Finite-width correction for a periodic Gaussian defect charge: one charge, six shells

A charged defect in a repeated cell interacts with its own images and with the uniform background that keeps the cell neutral. Here the resulting energy error is found for one rigid Gaussian charge in a cubic cell. Its periodic energy is a sum over shells of Fourier modes.

1. Model and conventions

The charge density is

ρ(r) = q (2πs²)^(−3/2) exp(−r²/(2s²)),

so s is the standard deviation along each axis. The medium is linear, uniform and isotropic, with dielectric constant ε. Formulas are in Gaussian units; for SI, replace q² by q²/(4πε₀). The cell is a cube of edge L with a uniform background charge −q. E_iso is the electrostatic energy of a single Gaussian in an infinite medium. E_per is the energy per cell of the repeated Gaussians together with their background. The difference E_iso − E_per is what must be added to the periodic energy to recover the isolated one.

The statement to be tested is

E_iso − E_per = αq²/(2εL) − 2πq²s²/(εL³) + terms exponentially small in (L/s)².

Here α is the value of 2εL(E_iso − E_per)/q² in the limit of zero width, that is, for a point charge.

2. The two energies

The Fourier transform of the density is q exp(−k²s²/2), and Poisson's equation multiplies each component by 4π/(εk²) to give the potential. Half the integral of density times potential is, for the isolated charge,

E_iso = (q²/(πε)) ∫₀^∞ exp(−k²s²) dk = q²/(2√π εs).

In the repeated cell the wave vectors are G = 2πn/L, where n is a triple of integers. The background cancels the component n = 0. The other modes give

E_per = (2πq²/(εL³)) Σ′ exp(−G²s²)/G²,

where the prime means that the zero vector is left out.

Two abbreviations remove the units:

K = q²/(2εL), u = s²/L².

Then

E_iso = K/√(πu),
E_per = K P(u), with P(u) = (1/π) Σ′ exp(−4π²n²u)/n².

In these sums n² is the squared length of the triple. It sorts the modes into shells:

n² = 1: 6 modes
n² = 2: 12 modes
n² = 3: 8 modes
n² = 4: 6 modes
n² = 5: 24 modes
n² = 6: 24 modes

No triple of integers has n² = 7, so the next shell is n² = 8.

3. Solving the model in closed form

Step 1. Differentiate P. The factor 1/n² cancels:

dP/du = −4π Σ′ exp(−4π²n²u) = 4π − 4πΘ(u)³,

where Θ(u) is the sum of exp(−4π²j²u) over all integers j. The term +4π appears because Θ³ contains the mode n = 0 and P does not.

Step 2. Apply the Poisson summation formula to the Gaussian sum:

Θ(u) = (4πu)^(−1/2) Σ exp(−j²/(4u)), over all integers j.

Its cube is a sum over image cells at positions mL, with m a triple of integers:

dP/du = 4π − [1 + Σ′ exp(−m²/(4u))]/(2√π u^(3/2)).

Step 3. Integrate term by term. The derivative of 1/√(πu) is −1/(2√π u^(3/2)). The derivative of erfc(|m|/(2√u))/|m| is exp(−m²/(4u))/(2√π u^(3/2)). Hence

P(u) = 4πu + 1/√(πu) − r(u) − α,
r(u) = Σ′ erfc(|m|/(2√u))/|m|,

with −α as the integration constant. When u goes to zero, both 4πu and r(u) vanish, so α is the limit of 1/√(πu) − P(u). This is the point-charge value defined in section 1.

Step 4. Subtract the two energies:

E_iso − E_per = K [α − 4πu + r(u)].

This identity holds for every u > 0. Putting K and u back gives

E_iso − E_per = αq²/(2εL) − 2πq²s²/(εL³) + (q²/(2εL)) r(s²/L²).

Step 5. Bound the last term. For x ≥ 0, erfc(x) ≤ exp(−x²). With |m| ≥ 1 this gives r ≤ Σ′ exp(−m²L²/(4s²)). If L/s ≥ 2, each term is at most exp(−L²/(4s²)) exp(1 − m²), and the sum of exp(1 − m²) over all m ≠ 0 is a finite number C. Therefore

0 < r ≤ C exp(−L²/(4s²)).

The remainder is exponentially small in (L/s)², as the general statement says. It is also positive, so the two-term formula lies below the full difference.

Step 4 is plotted here as (E_iso − E_per)/K against u, with and without the image term r(u); in these units no other parameter has to be fixed. At small u the full difference follows the straight line α − 4πu, and at larger u it bends away above that line. The horizontal line marks the point-charge value α, which both curves approach as u goes to zero.

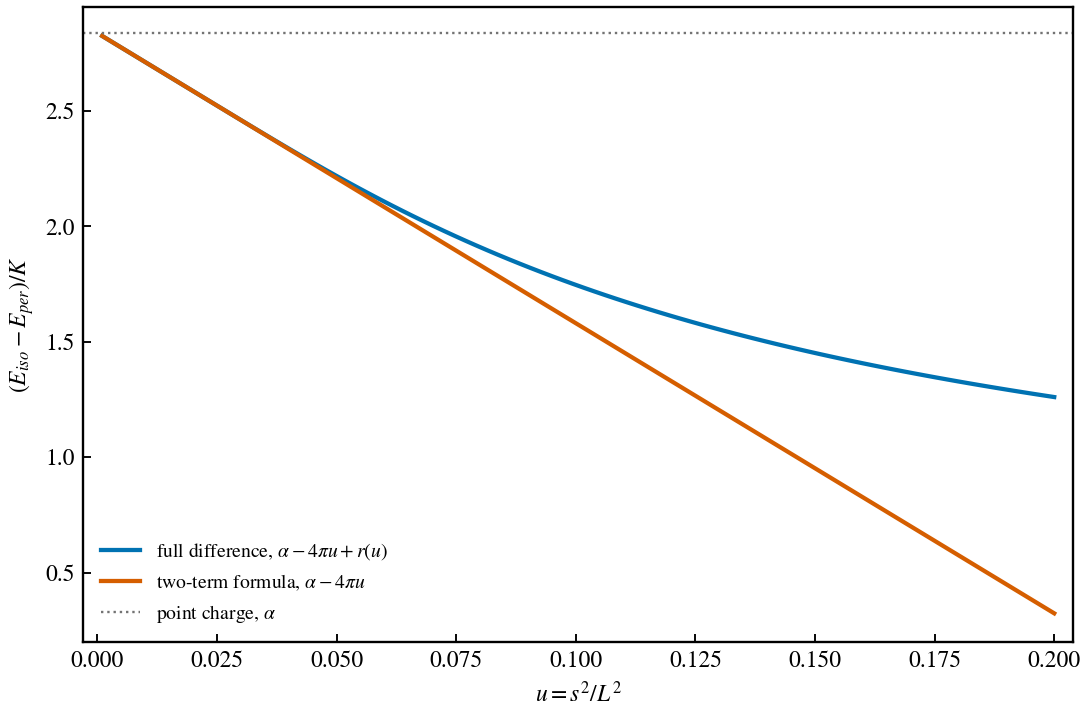

The width term has a simple origin. It is the integral of the +4π in Step 1, which comes from the one mode that the background removes.

4. The constant α from the same shells

The solution of Step 3 can be read backwards, because α does not depend on u:

α = 4πu + 1/√(πu) − r(u) − P(u).

At u = 1/(4π) the first two terms are 1 and 2. Modes and images then decay at the same rate:

α = 3 − Σ N_j [erfc(√(πj))/√j + exp(−πj)/(πj)],

where j is the squared length of the shell and N_j is its number of members.

The first shell alone gives α ≈ 2.8443. Six shells give α = 2.83730. The shell j = 8 would lower this by 1.2 × 10⁻¹¹.

5. Numbers for a vacancy model in SrTiO₃

The oxygen vacancy is represented by a Gaussian with an assumed width s = 0.15 nm and an assumed charge of +2 elementary charges. The lattice constant is a = 3.905 Å at room temperature (compiled value, Yubo Zhang 2017). The ions are held fixed, so the medium responds through its electrons and ε is the high-frequency constant, 5.2 (compiled value, Aleksandr Pishtshev 2010, temperature not stated). All energies below belong to this model.

Take a cell of edge L = 2a = 0.7810 nm. Then

L/s = 5.21
u = 0.0369
K = 0.7091 eV
E_iso = 2.0831 eV

The shells contribute to E_per as follows.

n² | modes | contribution (eV) | running sum (eV)
1 | 6 | 0.31570 | 0.31570
2 | 12 | 0.07359 | 0.38930
3 | 8 | 0.00762 | 0.39692
4 | 6 | 0.00100 | 0.39792
5 | 24 | 0.00075 | 0.39867
6 | 24 | 0.00014 | 0.39881

With six shells, E_iso − E_per = 1.68430 eV.

6. Comparison with the general statement

For the same cell the general statement gives

point-charge term: αK = 2.01202 eV
width term: −4πuK = −0.32871 eV
sum: 1.68331 eV

The six-shell difference is higher by 0.992 meV. The image term Kr accounts for 0.987 meV of this. The rest comes from the shells with n² ≥ 8, which the six-shell sum omits.

To remove that truncation, integrate Step 1 from u to infinity, where P vanishes:

P(u) = 4π ∫ [Θ(t)³ − 1] dt, from t = u to infinity.

This integral contains every shell. It gives the second column of the next table; the third column is the two-term formula, and the fourth is the image term Kr.

L | E_iso − E_per (eV) | two-term formula (eV) | image term (eV)
2a | 1.68429 | 1.68331 | 9.9 × 10⁻⁴
3a | 1.24395 | 1.24395 | 9.5 × 10⁻⁸
4a | 0.96492 | 0.96492 | 3.8 × 10⁻¹³

In each row the second column equals the third plus the fourth, within rounding. The two-term formula therefore describes this model up to overlap between the Gaussian and its images.

7. Using the correction

Start from the periodic energy of the 2a cell, 0.39882 eV. Adding the point-charge term alone gives 2.41084 eV. Including the width term gives 2.08212 eV, against an isolated energy of 2.08311 eV. The point-charge term alone overshoots because it treats the spread-out charge as if it sat at one point.

The width term falls as 1/L³. Setting it equal to a chosen tolerance δ gives the edge

L = (2πq²s²/(εδ))^(1/3).

For δ = 10 meV this is L = 2.50 nm, or 6.41 lattice constants. In a smaller cell the width term exceeds the tolerance.

The value of ε must match the response that the calculation allows. If the ions also follow the charge in linear response, the static constant applies: 310 at room temperature (compiled value, Jiawang Hong 2013). Both terms scale as 1/ε, so for the same Gaussian in the 2a cell the two-term correction becomes 28.2 meV. The ratio of the width term to the point-charge term stays at 4πs²/(αL²) = 0.163, because ε cancels.